# Spread decomposition and the quantum metric: response of a gapped honeycomb model

## Result

Take an isolated group of $N$ bands in $d$ dimensions with cell volume $V$. Let the Bloch functions $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$ be smooth in $\mathbf k$ and periodic in reciprocal space, with $u_{n\mathbf k}$ normalised on one cell. The Wannier functions are

$$|\mathbf R n\rangle=\frac{V}{(2\pi)^d}\int_{\rm BZ}d^dk\;e^{-i\mathbf k\cdot\mathbf R}|\psi_{n\mathbf k}\rangle .$$

Their total spread splits into two non-negative parts:

$$\Omega=\sum_n\left(\langle r^2\rangle_n-|\langle\mathbf r\rangle_n|^2\right)=\Omega_I+\tilde\Omega ,$$

$$\Omega_I=\frac{V}{(2\pi)^d}\int_{\rm BZ}d^dk\;\mathrm{Tr}\,g(\mathbf k),\qquad g_{ab}=\mathrm{Re}\sum_n\langle\partial_a u_n|Q_{\mathbf k}|\partial_b u_n\rangle ,$$

$$\tilde\Omega=\sum_n\sum_{\mathbf Rm\neq\mathbf 0n}\left|\langle\mathbf R m|\mathbf r|\mathbf 0 n\rangle\right|^2 .$$

Here $Q_{\mathbf k}=1-\sum_n|u_{n\mathbf k}\rangle\langle u_{n\mathbf k}|$, $\partial_a=\partial/\partial k_a$, and Tr runs over the Cartesian directions. The quantum metric $g$, and with it $\Omega_I$, is independent of the gauge, that is, of the unitary mixing of the $N$ bands at each $\mathbf k$. The part $\tilde\Omega$ depends on the gauge.

For a sheet, $d=2$, $V$ is the cell area $A_c$, and $\mathbf r$ is the in-plane position.

## Model

A honeycomb model of boron-nitride type has one point-like orbital per site, with energy $+\Delta$ on boron and $-\Delta$ on nitrogen, and nearest-neighbour hopping $-t$. The position operator is diagonal in these orbitals. The lower band is filled, and spreads are counted for one spin. The assumed parameters are $t=$ 2.4 eV, $\Delta=$ 3 eV and bond length $b=$ 1.45 Å. All numbers below belong to this model.

Let $\boldsymbol\delta_j$ be the three vectors from nitrogen to its boron neighbours, and define

$$f=\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j},\quad F=|f|^2,\quad s=\frac t\Delta,\quad D=1+s^2F,\quad E=\Delta\sqrt D .$$

With $\mathbf k$ measured in units of $1/b$, set $G=|\nabla f|^2$ and $H=|\nabla F|^2/4$. Angle brackets with the index BZ denote the average over the Brillouin zone. Then

$$\Omega_I=b^2W(s),\qquad W=\frac{s^2}{4}\left\langle\frac GD-\frac{s^2H}{D^2}\right\rangle_{\rm BZ}. \tag{1}$$

In the gauge where the nitrogen component of $u$ is positive,

$$\tilde\Omega=b^2T(s),\qquad T=\frac{s^4}{4}\left\langle\frac{FG-H}{D(1+\sqrt D)^2}\right\rangle_{\rm BZ}. \tag{2}$$

For the assumed parameters $\Omega_I=$ 0.412 Å$^2$ and $\tilde\Omega=$ 0.0285 Å$^2$.

## Question

One condition is changed at a time. In which direction, and by how much, do $\Omega_I$ and $\tilde\Omega$ move?

1. The site energy $\Delta$ is raised by 10 % at fixed $t$ and $b$.
2. The energy scale is changed: $t$ and $\Delta$ are multiplied by the same positive factor.
3. The sheet is stretched equally in all in-plane directions by 2 %, with $t$ and $\Delta$ held fixed.
4. The same stretch is applied, but the hopping follows the bond length as $t\propto b^{-p}$ with an assumed $p=$ 3.
5. The Hamiltonian is left alone and the Bloch functions are multiplied by $e^{i\chi}$, with $\chi=\lambda\sin(\mathbf k\cdot\mathbf a)$, $\lambda=$ 0.3, and $\mathbf a$ a shortest lattice vector.

## Prediction by reasoning

**A valley estimate.** The gap is smallest at the two corners K and K′ of the zone, where $f=0$. Replace $f$ near each corner by its linear form and extend the resulting cone to all wave vectors. This gives the estimate

$$\frac{\partial\Omega_I}{\partial\ln s}\approx\frac{A_c}{4\pi}=\frac{3\sqrt3}{8\pi}\,b^2 . \tag{3}$$

It is positive and does not contain $s$.

**Change 1.** Raising $\Delta$ lowers $s$. By (3), $\Omega_I$ falls by about $(A_c/4\pi)\ln(\Delta'/\Delta)$, where $\Delta'$ is the new value. For $\tilde\Omega$ the sign follows from (2) without an estimate. The $s$-dependent factor there is

$$\frac{s^4}{D(1+\sqrt D)^2}=\frac{1}{s^{-2}+F}\,\frac{1}{\left(s^{-1}+\sqrt{s^{-2}+F}\right)^2},$$

which increases with $s$ at every $\mathbf k$. Since $FG-H\ge0$, $\tilde\Omega$ also falls.

**Change 2.** Both parts depend on the energies through $s=t/\Delta$ alone. A common factor cancels, so neither part moves, although the gap $2\Delta$ does.

**Change 3.** At fixed $s$ both parts scale as $b^2$. A relative stretch $\epsilon$ multiplies each by $(1+\epsilon)^2$.

**Change 4.** Two effects compete. The longer bond raises $\Omega_I$ through $b^2$, while the weaker hopping lowers $s$. To first order in $\epsilon$, (3) gives

$$\delta\Omega_I\approx\epsilon\left(2\Omega_I-p\,\frac{A_c}{4\pi}\right). \tag{4}$$

For the assumed $p$ the second term is the larger one, so the stretched sheet is predicted to have the smaller $\Omega_I$.

**Change 5.** A phase does not alter the projector onto the band, so $\Omega_I$ stays fixed. The phase adds a gradient to the Berry connection. The mixed term vanishes by mirror symmetry, as shown below, and

$$\delta\tilde\Omega=\tfrac12\lambda^2a^2=\tfrac32\lambda^2b^2>0 . \tag{5}$$

## Calculation

The averages in (1) and (2) are evaluated on a uniform mesh of 36 × 36 wave vectors. For change 5 the twisted Wannier function is built in real space and its second moment is summed directly. All entries are in Å$^2$.

| Change | $\delta\Omega_I$, reasoned | $\delta\Omega_I$, calculated | $\delta\tilde\Omega$, calculated |
|---|---|---|---|
| 1. larger $\Delta$ | −0.0414 | −0.0399 | −0.00645 |
| 2. common energy factor | 0 | 0 | 0 |
| 3. stretch, fixed $t$ | 0.0166 | 0.0166 | 0.00115 |
| 4. stretch, $t\propto b^{-p}$ | −0.00962 | −0.00951 | −0.00320 |
| 5. phase twist | 0 | 0 | 0.284 |

Equation (5) predicts 0.284 Å$^2$ for the last entry.

The full zone average gives $\partial W/\partial\ln s=$ 0.204, against 0.207 from the valley estimate (3). The two differ by less than a tenth at this $s$.

The derivative $\partial W/\partial\ln s$ is plotted against $s=t/\Delta$, with the valley estimate (3) as a horizontal line and the assumed $s=$ 0.800 marked. The full zone average is far below the estimate at small $s$, crosses it close to the assumed value, and then overshoots before it returns towards the estimate at large $s$. The close agreement at the assumed parameters therefore owes much to the crossing.

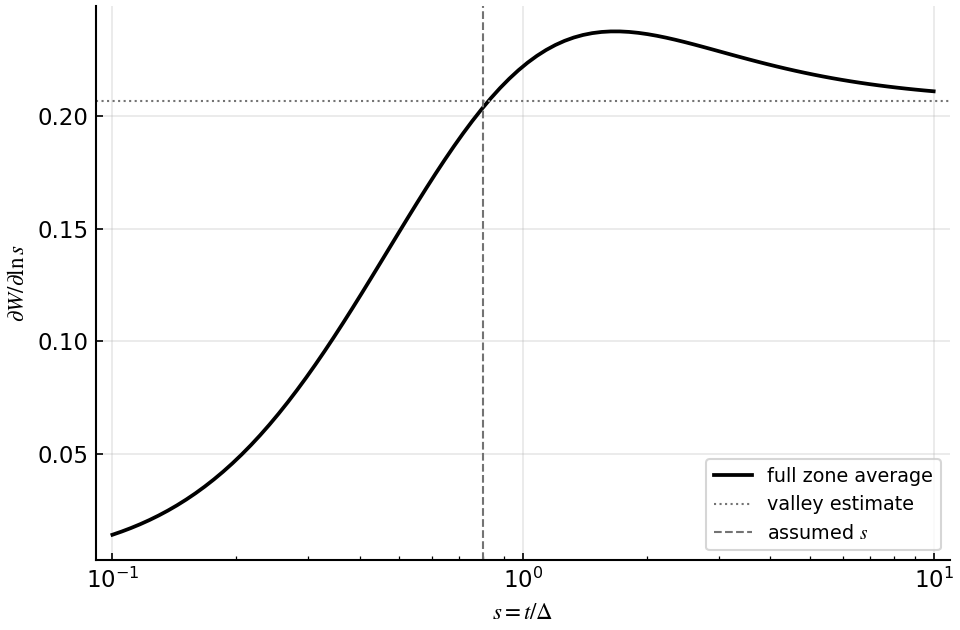

Changes 3 and 4 show that the sign of the strain response is set by the hopping law. With the full derivative in place of the estimate, the first-order response is

$$\frac{1}{\Omega_I}\frac{d\Omega_I}{d\epsilon}=2-\frac{p}{W}\frac{\partial W}{\partial\ln s}.$$

It vanishes at $p=$ 1.92. Below this exponent stretching increases $\Omega_I$; above it stretching decreases $\Omega_I$.

## Proof of the decomposition

Let $P=\sum_{\mathbf Rn}|\mathbf Rn\rangle\langle\mathbf Rn|$ and $Q=1-P$. Insert $P+Q$ between the two factors of $\mathbf r$:

$$\langle r^2\rangle_n=\sum_a\langle\mathbf 0n|r_aQr_a|\mathbf 0n\rangle+\sum_{\mathbf Rm}|\langle\mathbf Rm|\mathbf r|\mathbf 0n\rangle|^2 .$$

The term $\mathbf Rm=\mathbf 0n$ of the last sum is $|\langle\mathbf r\rangle_n|^2$. Subtracting it and summing over $n$ leaves $\tilde\Omega$ from the second term, and

$$\Omega_I=\sum_{n,a}\langle\mathbf 0n|r_aQr_a|\mathbf 0n\rangle=\sum_{n,a}\left\|Qr_a|\mathbf 0n\rangle\right\|^2\ge0 .$$

To reach the metric, write $r_ae^{i\mathbf k\cdot\mathbf r}=-i\partial_ae^{i\mathbf k\cdot\mathbf r}$ and integrate by parts. The boundary terms cancel because $\psi_{n\mathbf k}$ is smooth and periodic in $\mathbf k$. Hence

$$r_a|\mathbf 0n\rangle=\frac{V}{(2\pi)^d}\int_{\rm BZ}d^dk\;e^{i\mathbf k\cdot\mathbf r}\,i|\partial_au_{n\mathbf k}\rangle .$$

The operator $Q$ acts at each $\mathbf k$ as $Q_{\mathbf k}$ on the periodic part. States of different $\mathbf k$ are orthogonal, with $\langle\psi_{n\mathbf k}|\psi_{n\mathbf k'}\rangle=(2\pi)^dV^{-1}\delta(\mathbf k-\mathbf k')$ inside the zone. The squared norm is therefore

$$\left\|Qr_a|\mathbf 0n\rangle\right\|^2=\frac{V}{(2\pi)^d}\int_{\rm BZ}d^dk\;\langle\partial_au_n|Q_{\mathbf k}|\partial_au_n\rangle ,$$

and the sum over $a$ and $n$ gives the integral of $\mathrm{Tr}\,g$.

**Gauge invariance.** Let $|u'_n\rangle=\sum_m|u_m\rangle U_{mn}(\mathbf k)$ with $U$ unitary. Then

$$Q_{\mathbf k}|\partial_au'_n\rangle=\sum_mQ_{\mathbf k}|\partial_au_m\rangle U_{mn},$$

because $Q_{\mathbf k}$ removes the term with $\partial_aU$. In the sum over $n$ the factors $U$ and $U^\dagger$ combine to the unit matrix, so $g_{ab}$ is unchanged.

**One band.** Define $\mathbf A=i\langle u|\nabla u\rangle$. The matrix elements $\langle\mathbf R|\mathbf r|\mathbf 0\rangle$ are the Fourier coefficients of $\mathbf A$. Parseval's theorem gives

$$\tilde\Omega=\langle|\mathbf A|^2\rangle_{\rm BZ}-|\langle\mathbf A\rangle_{\rm BZ}|^2 . \tag{6}$$

## Proof of the model formulas

In the order (boron, nitrogen), with the site positions included in the Bloch phases, the Hamiltonian is

$$h(\mathbf k)=\begin{pmatrix}\Delta&-tf^*\\-tf&-\Delta\end{pmatrix}.$$

Its lower eigenvalue is $-E$, with eigenvector

$$u_{\rm B}=\frac{tf^*}{\sqrt{2E(E+\Delta)}},\qquad u_{\rm N}=\sqrt{\frac{E+\Delta}{2E}} .$$

For $\Delta>0$ the component $u_{\rm N}$ never vanishes, so this gauge is smooth and periodic over the whole zone.

**Equation (1).** Write $h=\mathbf h\cdot\boldsymbol\sigma$ with $\mathbf h=E\mathbf n$ and $|\mathbf n|=1$. The band projector is $P_{\mathbf k}=(1-\mathbf n\cdot\boldsymbol\sigma)/2$. Since $\partial_aP_{\mathbf k}$ connects the band with its complement alone,

$$g_{aa}=\tfrac12\mathrm{tr}\left(\partial_aP_{\mathbf k}\,\partial_aP_{\mathbf k}\right)=\tfrac14|\partial_a\mathbf n|^2 ,$$

where tr acts on the two orbitals. The vectors $\mathbf n$ and $\partial_a\mathbf n$ are orthogonal, so $|\partial_a\mathbf h|^2=(\partial_aE)^2+E^2|\partial_a\mathbf n|^2$. With $|\partial_a\mathbf h|^2=t^2|\partial_af|^2$ and $\partial_aE=t^2\partial_aF/(2E)$,

$$\mathrm{Tr}\,g=\frac{t^2}{4E^2}\left(|\nabla f|^2-\frac{t^2|\nabla F|^2}{4E^2}\right).$$

Inserting $E^2=\Delta^2D$ and averaging gives (1).

**Weak-hopping check.** As $s\to0$, $W/s^2\to\langle G\rangle_{\rm BZ}/4=3/4$. In the same limit the Wannier function has amplitude $t/(2\Delta)$ on each of the three boron neighbours at distance $b$. Their second moment is $3b^2t^2/(4\Delta^2)$, in agreement.

**Equation (2).** Let $\varphi=\arg f$. The nitrogen component is real, and the boron component has phase $-\varphi$, so

$$\mathbf A=|u_{\rm B}|^2\nabla\varphi,\qquad |u_{\rm B}|^2=\frac{s^2F}{2\sqrt D(1+\sqrt D)} .$$

From $f=\sqrt F\,e^{i\varphi}$ follows $G=H/F+F|\nabla\varphi|^2$, hence $F^2|\nabla\varphi|^2=FG-H\ge0$. This gives the integrand of (2). A rotation of $\mathbf k$ by one third of a turn leaves $f$ unchanged and rotates $\mathbf A$ as a vector. Its zone average is therefore zero, and (6) reduces to (2).

**Equation (3).** At distance $q$ from a corner, with $q$ in units of $1/b$, the linear form of $f$ has $|f|=3q/2$. With $v=(3sq/2)^2$ the metric becomes

$$\mathrm{Tr}\,g=\frac{1}{4q^2}\left[1-\frac{1}{(1+v)^2}\right],\qquad \frac{\partial\,\mathrm{Tr}\,g}{\partial\ln s}=\frac{1}{q^2}\frac{v}{(1+v)^3}.$$

Since $dq/q=dv/(2v)$, one valley contributes

$$\int_0^\infty2\pi q\,dq\,\frac{1}{q^2}\frac{v}{(1+v)^3}=\pi\int_0^\infty\frac{dv}{(1+v)^3}=\frac\pi2 .$$

Two valleys and the prefactor $A_c/(2\pi)^2$ give $A_c/(4\pi)$, with $A_c=3\sqrt3\,b^2/2$.

**Equation (5).** The new connection is $\mathbf A-\nabla\chi$. Choose $x$ along $\mathbf a$, so that $\nabla\chi=\lambda a\cos(k_xa)\,\hat{\mathbf x}$. The bonds are symmetric under $x\to-x$, so $f$ is even in $k_x$ and $A_x$ is odd. The average of $A_x\cos(k_xa)$ vanishes, and so does the average of $\nabla\chi$. Equation (6) then leaves

$$\delta\tilde\Omega=\langle|\nabla\chi|^2\rangle_{\rm BZ}=\lambda^2a^2\langle\cos^2(k_xa)\rangle_{\rm BZ}=\tfrac12\lambda^2a^2 ,$$

and $a^2=3b^2$ gives the second form of (5).